Dear colleague,

The Arrhenius slope $E_{g0}/2+3kT/2$ for an interface-generated dark current rests on an assumption about energy: every generating state lies at midgap. If the states are spread evenly over an energy range much wider than $kT$, the slope gains one further $kT$, and the current doubles over a shorter temperature interval. Below I show where the assumption enters, what replaces it, and what this does to a model machine-vision sensor at 310 K.

\textbf{Premises and conventions.} Let $J$ be the dark current per unit area of depleted interface and $k$ the Boltzmann constant. The apparent activation energy is the local Arrhenius slope,
\begin{equation}
E_a=-\frac{d\ln J}{d(1/kT)}=kT^2\,\frac{d\ln J}{dT}.
\label{eq:slope}
\end{equation}
Over the temperatures considered the gap is linear, $E_g=E_{g0}-aT$, so $E_{g0}$ is the intercept of that line at $T=0$. The carriers are non-degenerate, and the effective masses do not depend on temperature. Both effective densities of states then vary as $T^{3/2}$, and the intrinsic density obeys
\begin{equation}
n_i\propto T^{3/2}e^{-E_g/2kT}
= e^{a/2k}\,T^{3/2}e^{-E_{g0}/2kT}.
\label{eq:ni}
\end{equation}
The coefficient $a$ enters through a constant factor and drops out of the slope. I take the two effective densities of states to be equal, which puts the intrinsic level at midgap. The capture coefficient $c$ is the same for electrons and holes. It is independent of temperature and of the energy of the state, and the depleted area and the density of interface states are also independent of temperature.

\textbf{Where midgap enters.} Consider a state at energy $\varepsilon$ above midgap, with any degeneracy factor absorbed into $\varepsilon$. By detailed balance it emits electrons at the rate $e_n=c\,n_i e^{\varepsilon/kT}$ and holds the reverse rate $e_p=c\,n_i e^{-\varepsilon/kT}$ for hole emission. In the depletion limit there are no free carriers at the interface to be captured. If $f$ is the electron occupancy, the steady state requires $e_n f=e_p(1-f)$, and the generation rate per state is
\begin{equation}
G(\varepsilon)=\frac{e_n e_p}{e_n+e_p}
=\frac{c\,n_i}{2}\,\mathrm{sech}\!\left(\frac{\varepsilon}{kT}\right).
\label{eq:G}
\end{equation}
The midgap assumption sets $\varepsilon=0$. The hyperbolic secant becomes 1, the whole temperature dependence is that of $n_i$, and equations (\ref{eq:slope}) and (\ref{eq:ni}) give
\begin{equation}
E_{\mathrm{mid}}=\frac{E_{g0}}{2}+\frac{3}{2}kT.
\label{eq:mid}
\end{equation}
A diffusion current with temperature-independent transport factors varies as $n_i^2$, and its slope is $E_{g0}+3kT$. No trap energy appears in that expression, so the correction below belongs to the generation current.

\textbf{One level away from midgap.} Put all states at a fixed distance $\Delta$ from midgap. The factor $\mathrm{sech}(\Delta/kT)$ now contributes to the slope:
\begin{equation}
E_a=E_{\mathrm{mid}}+\Delta\tanh\!\left(\frac{\Delta}{kT}\right).
\label{eq:single}
\end{equation}
The added term is positive for either sign of $\Delta$. Moving the level speeds up one emission step and slows the other, and the slower step limits the cycle. For $|\Delta|\ll kT$ the term reduces to $\Delta^2/kT$.

\textbf{A band of levels.} Now let the interface have a constant density $D$ of states per unit area and energy for $|\varepsilon|\le W$, and none outside. The half-width $W$ is fixed and lies inside the gap. With $q$ the elementary charge, summing equation (\ref{eq:G}) over the states gives
\begin{equation}
J=\frac{qDc\,n_i}{2}\int_{-W}^{W}\mathrm{sech}\!\left(\frac{\varepsilon}{kT}\right)d\varepsilon
= qDc\,n_i\,kT\,\mathrm{gd}\!\left(\frac{W}{kT}\right),
\label{eq:J}
\end{equation}
where $\mathrm{gd}(y)=2\arctan[\tanh(y/2)]$, whose derivative is $\mathrm{sech}\,y$. Differentiating $\ln J$ gives $E_a=E_{\mathrm{mid}}+\delta E$, with
\begin{equation}
\delta E=kT-\frac{W\,\mathrm{sech}(W/kT)}{\mathrm{gd}(W/kT)}.
\label{eq:delta}
\end{equation}
This expression connects two limits:
\begin{equation}
\delta E\simeq\frac{W^2}{3kT}\quad(W\ll kT),\qquad
\delta E\to kT\quad(W\gg kT).
\label{eq:limits}
\end{equation}
The first is the leading correction to the midgap assumption. It equals the mean of $\varepsilon^2$ over the band, divided by $kT$, in agreement with the single-level result. The second is the result for a broad interface continuum:
\begin{equation}
J=\frac{\pi}{2}\,qDc\,n_i\,kT,\qquad
E_{\mathrm{cont}}=\frac{E_{g0}}{2}+\frac{5}{2}kT.
\label{eq:cont}
\end{equation}
The extra power of $T$ has a direct reading. The states that contribute lie in a window around midgap whose width is proportional to $kT$. In the broad limit, half of the current comes from $|\varepsilon|<kT\,\mathrm{arsinh}(1)$. Warming the sensor speeds up each state and also widens the window.

The added slope $\delta E$ of equation (\ref{eq:delta}), in units of $kT$, is plotted against $W/kT$ together with the smaller of the two limits in equation (\ref{eq:limits}); in these units the curves hold at any temperature. The limits meet at $W=\sqrt{3}\,kT$, where the full result has reached only 0.51 $kT$. It stays below both limits and approaches $kT$ once the half-width is several $kT$.

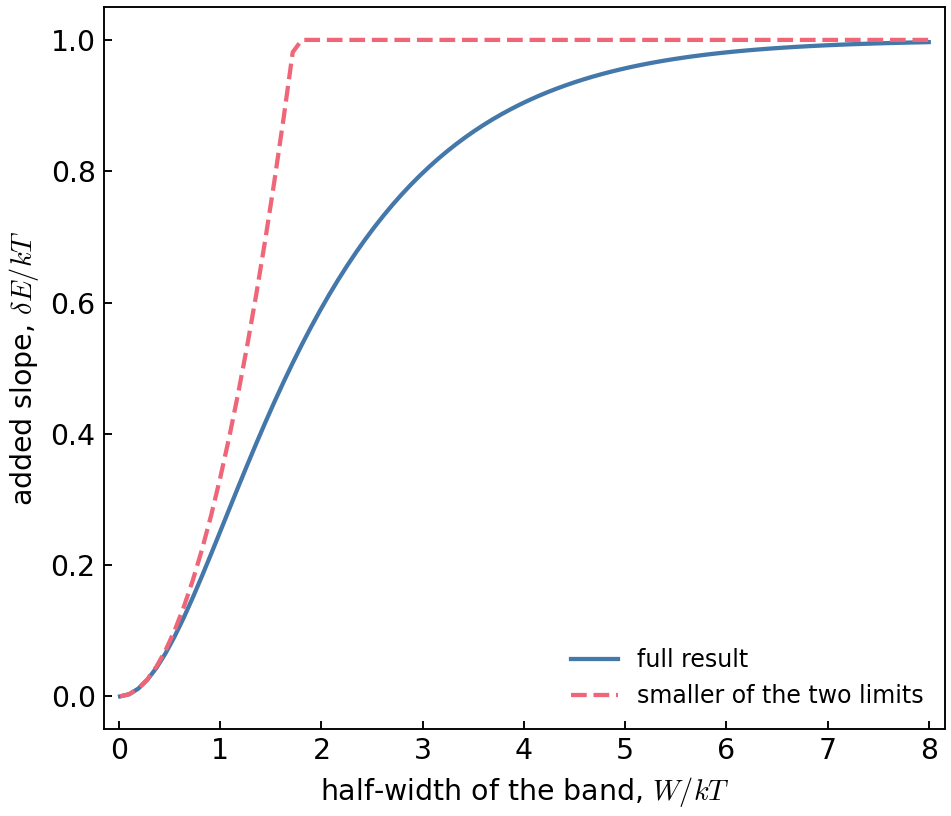

\textbf{Size at the operating temperature.} For the model sensor I use an assumed gap intercept $E_{g0}=1.2$ eV, an assumed gap coefficient $a=0.3$ meV/K and an assumed half-width $W=0.4$ eV. At 310 K the thermal energy is 26.7 meV, and half of the current comes from states within 23.5 meV of midgap. The second term in equation (\ref{eq:delta}) is 0.160 $\mu$eV, so I use the broad limit from here on. The correction to the slope is then 26.7 meV, or 4.17\,\% of the midgap value.

For the doubling interval $\Delta T$, expanding $\ln J$ to first order in $\Delta T$ gives
\begin{equation}
\Delta T\simeq\frac{kT^2\ln 2}{E_a}.
\label{eq:double}
\end{equation}
Without that expansion, write $J\propto T^m e^{-E_{g0}/2kT}$, with $m=3/2$ for midgap states and $m=5/2$ for the continuum. The relative interval $z=\Delta T/T$ then solves
\begin{equation}
m\ln(1+z)+\frac{E_{g0}}{2kT}\,\frac{z}{1+z}=\ln 2.
\label{eq:full}
\end{equation}
The table compares the two models with the same $E_{g0}$. Its last row is the factor by which the current grows between 310 K and 330 K.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Midgap states & Flat continuum\\
\hline
Slope $E_a$ (eV) & 0.6401 & 0.6668\\
$\Delta T$, first order (K) & 8.97 & 8.61\\
$\Delta T$, full solution (K) & 9.23 & 8.84\\
Growth factor & 4.28 & 4.56\\
\hline
\end{tabular}
\end{center}

In the full solution, the continuum shortens the doubling interval by 0.38 K. The first-order intervals are shorter than the full ones because $d\ln J/dT=E_{g0}/2kT^2+m/T$ falls as the temperature rises.

\textbf{Do the other simplifications undo the correction?} Two of them can be relaxed quickly. First, let the capture coefficients be $c_n$ for electrons and $c_p$ for holes, with a temperature-independent ratio. Equation (\ref{eq:G}) becomes
\begin{equation}
G(\varepsilon)=\frac{\sqrt{c_nc_p}\,n_i}{2}\,
\mathrm{sech}\!\left(\frac{\varepsilon}{kT}+\frac12\ln\frac{c_n}{c_p}\right).
\label{eq:unequal}
\end{equation}
The window moves but keeps its shape. As long as it stays many $kT$ inside the flat band, the integral over energy is unchanged and the extra $kT$ remains.

Second, return to equal coefficients and let the density of states rise away from midgap as $D(\varepsilon)=D_0(1+\varepsilon^2/w^2)$. With the limits of integration taken to infinity, and with $\int_{-\infty}^{\infty}u^2\,\mathrm{sech}\,u\,du=\pi^3/4$, the current is
\begin{equation}
J=\frac{\pi}{2}\,qD_0c\,n_i\,kT\,(1+Q),\qquad
Q=\frac{\pi^2}{4}\left(\frac{kT}{w}\right)^2 .
\label{eq:curved}
\end{equation}
Since $Q$ varies as $T^2$, the correction to the midgap slope becomes
\begin{equation}
\delta E=kT\left(1+\frac{2Q}{1+Q}\right).
\label{eq:curveslope}
\end{equation}
For an assumed $w=0.3$ eV the curvature adds 1.03 meV to the 26.7 meV of the flat continuum. A term in $D(\varepsilon)$ that is linear in $\varepsilon$ integrates to zero, because the window is even in energy.

\textbf{What this means for your data.} Suppose you measure the slope at one temperature and extract the gap intercept from the midgap formula, as $2E_a-3kT$. If the states form a flat continuum, equation (\ref{eq:cont}) shows that the answer is too high by $2kT$, which is 53.4 meV at 310 K. A single slope cannot reveal the error when $E_{g0}$ is unknown, since a larger intercept and a larger power of $T$ raise it alike.

Suppose instead that you measure the current at two temperatures $T_1<T_2$ and form the slope from the ratio. Relative to midgap states with the same $E_{g0}$, the continuum raises this slope by
\begin{equation}
\delta E_{12}=\frac{k\ln(T_2/T_1)}{1/T_1-1/T_2}.
\label{eq:two}
\end{equation}
For 310 K and 330 K this is 27.6 meV, between the values of $kT$ at the two ends.

The temperature dependence of the slope does separate the models, because $dE_a/dT=mk$ does not contain $E_{g0}$. From 310 K to 330 K the local slope rises by 2.59 meV for midgap states and by 4.31 meV for the continuum. A test of the midgap assumption by this route must therefore resolve a difference of 1.72 meV between two local slopes.

For extrapolation the rule is simpler. Start from a current known at $T_1$, keep $E_{g0}$ fixed, and multiply the midgap prediction at $T_2$ by $T_2/T_1$. Between 310 K and 330 K this raises the predicted dark current by 6.45\,\%.